# Type-I multisecant mixing as a Galerkin method

## Premises and notation

A self-consistent-field (SCF) cycle maps an input $x\in\mathbb R^N$, for instance the coefficients of the two spin densities in a finite basis, to an output $g(x)$. The residual is $f(x)=g(x)-x$, and a self-consistent solution $x_*$ satisfies $f(x_*)=0$. Vectors are real columns, $I$ is the identity, $\|u\|^2=u^Tu$, and $\|C\|_F^2=\operatorname{tr}(CC^T)$ defines the Frobenius norm. The derivation assumes arithmetic without rounding.

Once the residuals $f_i=f(x_i)$ are known at the inputs $x_0,\dots,x_k$, the history is stored in two $N\times k$ matrices,

$$
\Delta X=(\Delta x_0,\dots,\Delta x_{k-1}),\qquad \Delta F=(\Delta f_0,\dots,\Delta f_{k-1}),
$$

with $\Delta x_i=x_{i+1}-x_i$ and $\Delta f_i=f_{i+1}-f_i$. The history is full: no column is discarded. The next input is given by the quasi-Newton step

$$
x_{k+1}=x_k-G_kf_k,\qquad G_k=J_k^{-1}, \tag{1}
$$

where $J_k$ is a model of the Jacobian $\partial f/\partial x$. Without history we take $J_0=-\beta^{-1}I$ with a fixed mixing parameter $\beta>0$, so that the first step is simple mixing, $x_1=x_0+\beta f_0$.

**Type-I multisecant mixing** takes for $J_k$ the matrix closest to $J_0$ in the Frobenius norm among those that satisfy all $k$ secant conditions,

$$
J_k\,\Delta X=\Delta F. \tag{2}
$$

The columns of $\Delta X$ are assumed linearly independent. For a linear problem this will be proved.

## The least change in the Jacobian

The orthogonal projector onto the span of the stored steps is

$$
P=\Delta X(\Delta X^T\Delta X)^{-1}\Delta X^T .
$$

Write $C=J_k-J_0$ and split it as $C=CP+C(I-P)$. Condition (2) reads $C\Delta X=\Delta F+\beta^{-1}\Delta X$ and fixes the first part,

$$
CP=(\Delta F+\beta^{-1}\Delta X)(\Delta X^T\Delta X)^{-1}\Delta X^T .
$$

It leaves the second part free, because $(I-P)\Delta X=0$. Since $P$ is symmetric and $P(I-P)=0$, the cross terms in the norm vanish:

$$
\|C\|_F^2=\|CP\|_F^2+\|C(I-P)\|_F^2 .
$$

The unique minimum therefore has $C(I-P)=0$, which gives

$$
J_k=-\beta^{-1}(I-P)+\Delta F(\Delta X^T\Delta X)^{-1}\Delta X^T. \tag{3}
$$

This matrix reproduces the recorded changes of the residual on the span of the steps and acts as $J_0$ on the orthogonal complement.

To invert it, solve $J_kz=r$ with the decomposition $z=\Delta X\,y+w$, where $\Delta X^Tw=0$. By (3),

$$
\Delta F\,y-\beta^{-1}w=r .
$$

Multiplication by $\Delta X^T$ removes $w$ and leaves the $k\times k$ system

$$
M_ky=\Delta X^Tr,\qquad M_k=\Delta X^T\Delta F .
$$

If $M_k$ is invertible, then $y=M_k^{-1}\Delta X^Tr$ and $w=-\beta(r-\Delta F\,y)$, which is orthogonal to the steps as required. Hence $z=-\beta r+(\Delta X+\beta\Delta F)y$ for every $r$, that is,

$$
\boxed{G_k=-\beta I+(\Delta X+\beta\,\Delta F)(\Delta X^T\Delta F)^{-1}\Delta X^T .} \tag{4}
$$

If instead $M_ky=0$ for some $y\neq0$, then $w=\beta\Delta F\,y$ is orthogonal to the steps, and $z=\Delta X\,y+w$ is a nonzero vector with $J_kz=0$. Thus $J_k$ is invertible if and only if $M_k$ is. A singular $M_k$ is called a breakdown.

## The Galerkin condition

Define the coefficient vector, the averaged iterate and the averaged residual by

$$
\gamma=M_k^{-1}\Delta X^Tf_k,\qquad \bar x_k=x_k-\Delta X\gamma,\qquad \bar f_k=f_k-\Delta F\gamma. \tag{5}
$$

With the components of $\gamma$ numbered from $0$ to $k-1$, these are the combinations $\bar x_k=\sum_i c_ix_i$ and $\bar f_k=\sum_i c_if_i$, where $c_0=\gamma_0$, $c_i=\gamma_i-\gamma_{i-1}$ for $0<i<k$, and $c_k=1-\gamma_{k-1}$. The weights sum to one and may have either sign. We also set $\bar x_0=x_0$ and $\bar f_0=f_0$.

Substituting (4) into (1) gives

$$
x_{k+1}=\bar x_k+\beta\bar f_k, \tag{6}
$$

so each step is an averaging followed by simple mixing. The definition of $\gamma$ implies

$$
\Delta X^T\bar f_k=\Delta X^Tf_k-M_k\gamma=0. \tag{7}
$$

The correction $\bar x_k-x_k$ is drawn from the span of the steps, and the averaged residual is made orthogonal to that same span. The coincidence of trial space and test space defines a Galerkin condition. Equations (3) to (7) do not require $f$ to be linear.

## The linear problem and the Krylov space

From here on let

$$
f(x)=-\varepsilon\,(x-x_*), \tag{8}
$$

where the dielectric matrix $\varepsilon$ is constant and invertible but need not be symmetric, and let $f_0\neq0$. Then $\Delta F=-\varepsilon\Delta X$, and

$$
f(\bar x_k)=f_k+\varepsilon\Delta X\gamma=\bar f_k .
$$

The averaged residual is now the true residual at the averaged iterate, obtained without a further SCF cycle.

The Krylov spaces are

$$
\mathcal K_k=\operatorname{span}\{f_0,\varepsilon f_0,\dots,\varepsilon^{k-1}f_0\},\qquad \mathcal K_0=\{0\}.
$$

Let $d$ be the smallest index with $\mathcal K_{d+1}=\mathcal K_d$. Then $\dim\mathcal K_k=k$ for $k\le d$, and so $d\le N$.

**Theorem.** Let $1\le k\le d$, and suppose that no breakdown occurs up to and including step $k$. Then the columns of $\Delta X$ form a basis of $\mathcal K_k$,

$$
\bar x_k\in x_0+\mathcal K_k,\qquad \bar f_k\perp\mathcal K_k, \tag{9}
$$

and $\bar f_k=0$ if and only if $k=d$.

**Proof.** The statement about the basis holds for $k=1$, since $\Delta x_0=\beta f_0$. Suppose it holds at step $k$. The difference $x_k-x_0$ is the sum of the columns of $\Delta X$, so by (5) the vector $u=\bar x_k-x_0$ lies in $\mathcal K_k$. Equation (7) gives the orthogonality in (9). Moreover,

$$
\bar f_k=f_0-\varepsilon u\in\mathcal K_{k+1}.
$$

If $k=d$, the vector $\bar f_k$ lies in $\mathcal K_k$ and is orthogonal to it, so it vanishes. If $k<d$, the vectors $f_0,\dots,\varepsilon^kf_0$ are independent and $\bar f_k$ contains $f_0$ with coefficient one, so it does not vanish. In that case (5) and (6) give the new column

$$
\Delta x_k=-\Delta X\gamma+\beta\bar f_k .
$$

Its first term lies in $\mathcal K_k$, and its second is a nonzero vector of $\mathcal K_{k+1}$ orthogonal to $\mathcal K_k$. Appending it produces a basis of $\mathcal K_{k+1}$, which completes the induction. ∎

The conditions (9) are the definition of the $k$th iterate of the **full orthogonalisation method** (FOM) for the system $\varepsilon x=\varepsilon x_*$, started at $x_0$. To obtain this iterate explicitly, let the columns of $V_k$ be an orthonormal basis of $\mathcal K_k$ that begins with $f_0/\|f_0\|$, and put $H_k=V_k^T\varepsilon V_k$. With $\bar x_k=x_0+V_ky$, orthogonality reads $V_k^T(f_0-\varepsilon V_ky)=0$. Therefore

$$
\boxed{\bar x_k=x_k^{\mathrm{FOM}}=x_0+\|f_0\|\,V_kH_k^{-1}e_1,} \tag{10}
$$

where $e_1$ is the first unit vector of $\mathbb R^k$.

Two bases of the same space are related by $\Delta X=V_kR_k$ with $R_k$ invertible, so

$$
M_k=-R_k^TH_kR_k. \tag{11}
$$

The mixing thus breaks down at the first step at which $H_k$ is singular, where (10) also ceases to exist. If $u^T\varepsilon u>0$ for all $u\ne0$, then $y^TH_ky>0$ for all $y\neq0$, and no breakdown can occur.

The right side of (10) does not contain $\beta$, so the averaged iterates are independent of the mixing parameter. The inputs actually passed to the SCF cycle do depend on it. By (6) and (8), their residuals are

$$
f_{k+1}=(I-\beta\varepsilon)\bar f_k. \tag{12}
$$

In the absence of breakdown, $\bar f_d=0$ and the iteration ends with $x_{d+1}=\bar x_d=x_*$.

## Symmetric positive definite dielectric matrix

Let $\varepsilon$ now be symmetric and positive definite, which excludes breakdown, and define

$$
E(x)=\tfrac12(x-x_*)^T\varepsilon\,(x-x_*).
$$

Its gradient is $-f(x)$, so for any $u$

$$
E(\bar x_k+u)=E(\bar x_k)-u^T\bar f_k+\tfrac12u^T\varepsilon u. \tag{13}
$$

For $u\in\mathcal K_k$ the linear term vanishes by (9). Hence $\bar x_k$ is the unique minimiser of $E$ on $x_0+\mathcal K_k$.

The averaged iterates also obey a short recurrence. The averaged residuals are mutually orthogonal, because $\bar f_i\in\mathcal K_{i+1}\subseteq\mathcal K_k$ for $i<k$. For $k<d$ the difference $\bar x_{k+1}-\bar x_k$ lies in $\mathcal K_{k+1}$. Its image under $\varepsilon$ is $\bar f_k-\bar f_{k+1}$, which is nonzero and orthogonal to $\mathcal K_k$. The difference cannot lie in $\mathcal K_k$, since it would then be orthogonal to its own image, contrary to positive definiteness. It can therefore be written as $a_kp_k$, with $a_k\neq0$ and $p_k-\bar f_k\in\mathcal K_k$, and

$$
\varepsilon p_k=\frac{\bar f_k-\bar f_{k+1}}{a_k},\qquad p_k^T\varepsilon p_k=\frac{\|\bar f_k\|^2}{a_k}. \tag{14}
$$

The second relation follows from the first because $p_k^T\bar f_k=\|\bar f_k\|^2$ and $p_k^T\bar f_{k+1}=0$.

Since $\varepsilon p_k\perp\mathcal K_k$ and $\varepsilon$ is symmetric, the directions are conjugate: $p_i^T\varepsilon p_k=0$ for $i\ne k$. The vectors $p_0,\dots,p_{k-1}$ form a basis of $\mathcal K_k$, so we may expand $p_k=\bar f_k+\sum_{i<k}b_ip_i$. Conjugacy and (14) give

$$
b_i=-\frac{(\varepsilon p_i)^T\bar f_k}{p_i^T\varepsilon p_i}=-\frac{(\bar f_i-\bar f_{i+1})^T\bar f_k}{\|\bar f_i\|^2}.
$$

By the orthogonality of the residuals this is zero for $i<k-1$ and equals $\|\bar f_k\|^2/\|\bar f_{k-1}\|^2$ for $i=k-1$. Starting from $p_0=f_0$, we have

$$
\begin{aligned}
a_k&=\frac{\|\bar f_k\|^2}{p_k^T\varepsilon p_k}, & \bar x_{k+1}&=\bar x_k+a_kp_k,\\
\bar f_{k+1}&=\bar f_k-a_k\varepsilon p_k, & p_{k+1}&=\bar f_{k+1}+\frac{\|\bar f_{k+1}\|^2}{\|\bar f_k\|^2}\,p_k .
\end{aligned} \tag{15}
$$

These are the recurrences of the **conjugate gradient** (CG) method. For a linear problem with full history and symmetric positive definite $\varepsilon$, the averaged iterate is therefore the CG iterate.

Applying (13) at step $k+1$ with $u=-a_kp_k$ gives

$$
E(\bar x_k)-E(\bar x_{k+1})=\tfrac12a_k\|\bar f_k\|^2>0. \tag{16}
$$

The norm of the residual need not fall with $E$. Squaring $\bar f_1=f_0-a_0\varepsilon f_0$ yields

$$
\frac{\|\bar f_1\|^2}{\|f_0\|^2}=\frac{\|f_0\|^2\,\|\varepsilon f_0\|^2}{(f_0^T\varepsilon f_0)^2}-1. \tag{17}
$$

This is the variance of the eigenvalues of $\varepsilon$ divided by their squared mean, both weighted by the squared components of $f_0$ along orthonormal eigenvectors. It exceeds one when the standard deviation exceeds the mean.

## The inner product for density mixing

Let $x$ describe the spin densities in linear response. An input error $\delta=x-x_*$ changes the potential by $U\delta$, where $U$ is the symmetric Hartree and exchange-correlation kernel. The output density changes by $\chi_0U\delta$, where the independent-particle response $\chi_0$ is taken to be symmetric and negative definite on the retained modes. Then (8) holds with

$$
\varepsilon=I-\chi_0U .
$$

Because $\varepsilon^T=I-U\chi_0$, this matrix is symmetric if and only if $\chi_0$ and $U$ commute. With the positive definite weight $W=-\chi_0^{-1}$, however, the product

$$
A=W\varepsilon=W+U
$$

is symmetric whether they commute or not. The form $\tfrac12\delta^TA\delta$ is the second-order energy, the sum of an independent-particle part and an interaction part. We assume a stable solution, meaning that $A$ is positive definite.

Factor $W=S^TS$ and apply the method to $\tilde x=Sx$ and $\tilde f=Sf$. In these variables the dielectric matrix is

$$
\tilde\varepsilon=S\varepsilon S^{-1}=S^{-T}AS^{-1},
$$

which is symmetric and positive definite and has the eigenvalues of $\varepsilon$. Transforming (4) back by $G_k=S^{-1}\tilde G_kS$ gives

$$
G_k=-\beta I+(\Delta X+\beta\,\Delta F)(\Delta X^TW\Delta F)^{-1}\Delta X^TW. \tag{18}
$$

The preceding results apply to $\tilde x$ and $\tilde f$. In the original variables each scalar product $u^Tu'$ becomes $u^TWu'$, with the norm $\|u\|_W^2=u^TWu$, and the least change in the Jacobian is measured by $\|SCS^{-1}\|_F^2=\operatorname{tr}(WCW^{-1}C^T)$. In particular $\gamma=(\Delta X^TW\Delta F)^{-1}\Delta X^TWf_k$, and the averaged iterates are CG iterates that minimise $E=\tfrac12\delta^TA\delta$.

## Illustration: charge and spin modes of a model metal

Consider a model for the charge and spin modes along the $c$ axis of a supercell of a spin-polarised metal, as they would be set up for hcp Co. All its parameters are assumed, so the results belong to the model and are not properties of cobalt.

The supercell has an assumed length $L$ of 20 Å and an assumed volume per atom $\Omega$ of 10 Å³. We keep three wave numbers $q_j=2\pi j/L$, with $j=1,2,3$. The deviation from self-consistency of the number of electrons of spin $\sigma$ per atom is $\sqrt2\sum_jx_{j\sigma}\cos q_jz$. Thus $N=6$, $x_*=0$, and $E$ is an energy per atom. Different wave numbers are taken to be uncoupled, with the blocks

$$
\chi_{0,j}=-s_j\begin{pmatrix}D_\uparrow&0\\0&D_\downarrow\end{pmatrix},\qquad
U_j=v_j\begin{pmatrix}1&1\\1&1\end{pmatrix}-\frac{I_S}{2}\begin{pmatrix}1&-1\\-1&1\end{pmatrix},
$$

$$
s_j=\frac{1}{1+q_j^2\ell^2},\qquad v_j=\frac{e^2}{\epsilon_{\mathrm{vac}}\,\Omega\,q_j^2}.
$$

Here $e$ is the elementary charge and $\epsilon_{\mathrm{vac}}$ the vacuum permittivity. The assumed densities of states per atom, $D_\uparrow$ and $D_\downarrow$, are 0.4 eV⁻¹ and 1.2 eV⁻¹. The assumed range $\ell$ of the response is 1 Å, and the assumed Stoner parameter $I_S$ is 1 eV. In terms of the charge amplitude $n=x_{j\uparrow}+x_{j\downarrow}$ and the spin amplitude $m=x_{j\uparrow}-x_{j\downarrow}$, the interaction energy of a block is $\tfrac12v_jn^2-\tfrac14I_Sm^2$.

Since $\det U_j=-2v_jI_S$, the block $\varepsilon_j=I-\chi_{0,j}U_j$ has the trace and determinant

$$
t_j=2+s_j(D_\uparrow+D_\downarrow)\left(v_j-\tfrac12I_S\right),\qquad
\det\varepsilon_j=t_j-1-2s_j^2D_\uparrow D_\downarrow v_jI_S ,
$$

and the eigenvalues $\lambda_j^\pm=\tfrac12t_j\pm\sqrt{t_j^2/4-\det\varepsilon_j}$. For $v_j\to\infty$ at fixed $s_j$,

$$
\frac{\lambda_j^+}{v_j}\to s_j(D_\uparrow+D_\downarrow),\qquad
\lambda_j^-\to1-\frac{2s_jI_SD_\uparrow D_\downarrow}{D_\uparrow+D_\downarrow}.
$$

We call the upper branch, which grows with the Coulomb kernel, the charge mode. The lower branch, which exchange pushes below one, is the spin mode.

| $j$ | $q_j$ (Å⁻¹) | $v_j$ (eV) | charge mode $\lambda_j^+$ | spin mode $\lambda_j^-$ |
|---|---|---|---|---|
| 1 | 0.314 | 183 | 268 | 0.454 |
| 2 | 0.628 | 45.8 | 53.4 | 0.569 |
| 3 | 0.942 | 20.4 | 18.2 | 0.680 |

All six eigenvalues are positive, so $\tilde\varepsilon$ and $A$ are positive definite and (18) cannot break down. The unweighted form (4) lacks this guarantee. The symmetric part of a block has the determinant

$$
\det\tfrac12(\varepsilon_j+\varepsilon_j^T)=\det\varepsilon_j-\tfrac14s_j^2(D_\uparrow-D_\downarrow)^2\left(v_j+\tfrac12I_S\right)^2,
$$

which equals −4360 for $j=1$. The symmetric part is therefore indefinite, and there are nonzero starting residuals for which $M_1=-\beta^2f_0^T\varepsilon f_0$ vanishes.

We run the weighted method with $\beta$ equal to 0.5. Simple mixing with this parameter diverges, since it multiplies the longest charge mode by $1-\beta\lambda_1^+$, or −133, in each cycle. The starting residual is 0.01 electrons per atom in each spin-up component and zero in each spin-down component, which corresponds to an energy $E(x_0)$ of 0.717 meV per atom. The off-diagonal elements of the blocks are nonzero, so this residual has a component along both eigenvectors of each block. The six eigenvalues are distinct, and hence $d=6$.

The table compares the energies from the mixing (18) with those from a separate run of the weighted CG recurrence (15). It also lists the averaged residual and the residual (12) of the next input.

| $k$ | $E(\bar x_k)/E(x_0)$, mixing | $E(\bar x_k)/E(x_0)$, CG | $\lVert\bar f_k\rVert_W/\lVert f_0\rVert_W$ | $\lVert f_{k+1}\rVert_W/\lVert f_0\rVert_W$ |
|---|---|---|---|---|
| 0 | 1 | 1 | 1 | 34.2 |
| 1 | 0.9677 | 0.9677 | 2.75 | 344 |
| 2 | 0.8720 | 0.8720 | 2.26 | 83.1 |
| 3 | 0.5796 | 0.5796 | 2.41 | 30.7 |
| 4 | 0.02366 | 0.02366 | 0.129 | 0.0964 |
| 5 | 3.288 × 10⁻⁴ | 3.288 × 10⁻⁴ | 0.0154 | 0.0111 |

The two energy columns agree and fall at every step, as (15) and (16) require. The averaged residual rises in the first step by the factor 2.75 that follows from (17), because the starting residual is spread over the widely separated charge and spin eigenvalues. At $k=6$ the Krylov space fills the six-dimensional space of the model. The computed averaged residual then vanishes to within rounding, and the next input $x_7$ is the self-consistent density.

The averaged residual $\bar f_k$ and the residual $f_{k+1}$ of the next input are compared in the figure as functions of $\beta$, for $k=1$ and $k=4$, with the model and the starting residual held fixed. The averaged residuals are those of CG and give horizontal lines, whereas the input residuals depend on $\beta$ through (12). Below the stability limit of simple mixing, $\beta=2/\lambda_1^+$ or 0.00747, the mixing step reduces the weighted norm; well above it $\|f_2\|_W$ grows almost in proportion to $\beta$, without any effect on the later averaged iterates.

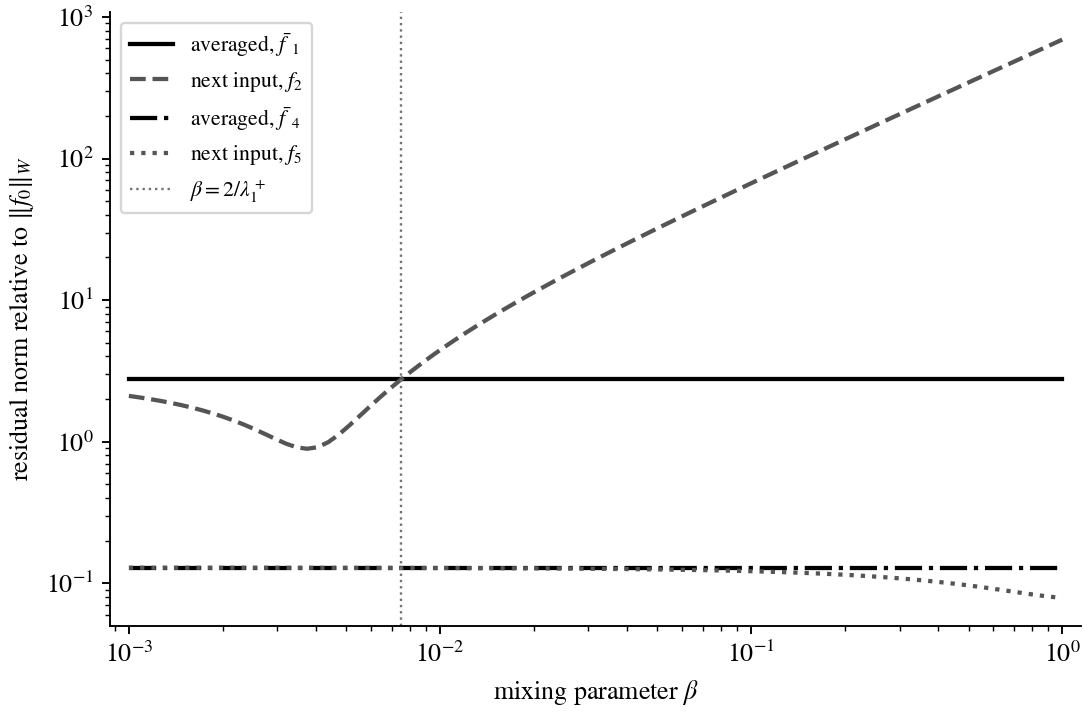

